# Does a positive cusp slope mean my wavefunction is wrong?

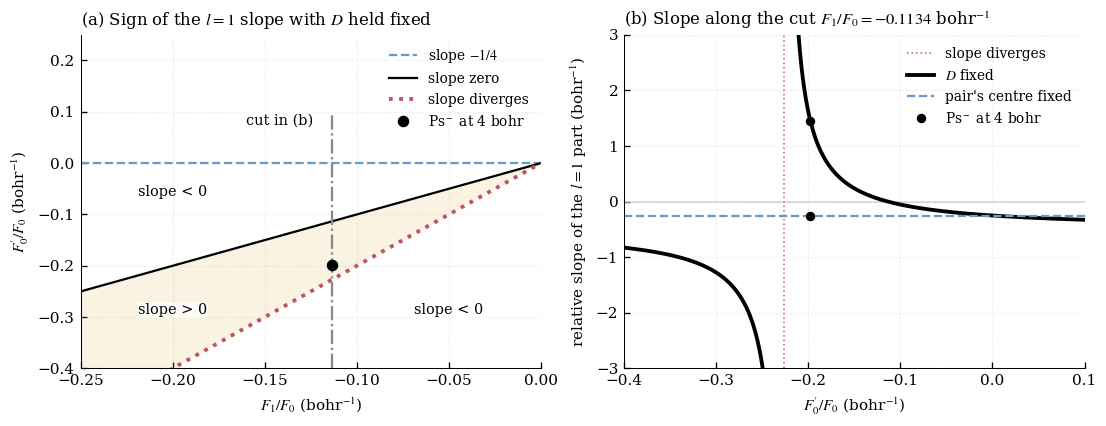

**Q.** My variational wavefunction for Ps⁻ (two electrons, one positron) gives a positive $l=1$ slope where the positron meets an electron. They attract, so shouldn't it be negative? Can this figure tell me whether to discard the function?

**A.** Keep it for now, and check what you held fixed. Attraction guarantees the $l=1$ slope of $-1/4$ bohr$^{-1}$ when the pair's centre stays put. It doesn't guarantee even the sign if you fix $D$, the vector from the positron to the other electron.

Here $r$ is the pair's separation, and "slope" means the relative slope at $r=0$ after the $l=1$ part's factor $r$ is removed. $F_0$ and $F_1$ are the $l=0$ and $l=1$ amplitudes there, and $F_0'$ is the change of $F_0$ with the other electron's distance from the pair's centre.

You can get the fixed-$D$ slope from panel (a) with a ruler. From the black dot, measure vertically up to the solid line and down to the dotted line. Then

$$\text{slope}=\frac{1}{2}\,\frac{\text{gap up}}{\text{gap down}}\ \text{bohr}^{-1}.$$

You should get roughly $+1.5$, matching the upper dot in (b). Anywhere in the shaded wedge the sign is positive.

The reason is mixing. With $D$ fixed, the pair's centre moves as $r$ grows, so the variation of $F_0$ leaks into $l=1$. The leading amplitude becomes $F_1-F_0'/2$, which vanishes on the dotted line. Your dot sits close to that line, so you're dividing by a small number. Lower the dot by just 0.01 and the slope rises above 2: trust the sign more than the digits.

To decide, project again with the pair's centre fixed. A result near the dashed line in (b) passes this test; a clear miss points to the wavefunction or the projection. To see when the choice wouldn't matter, find where the thick curve crosses that dashed line, and read off $F_0'$.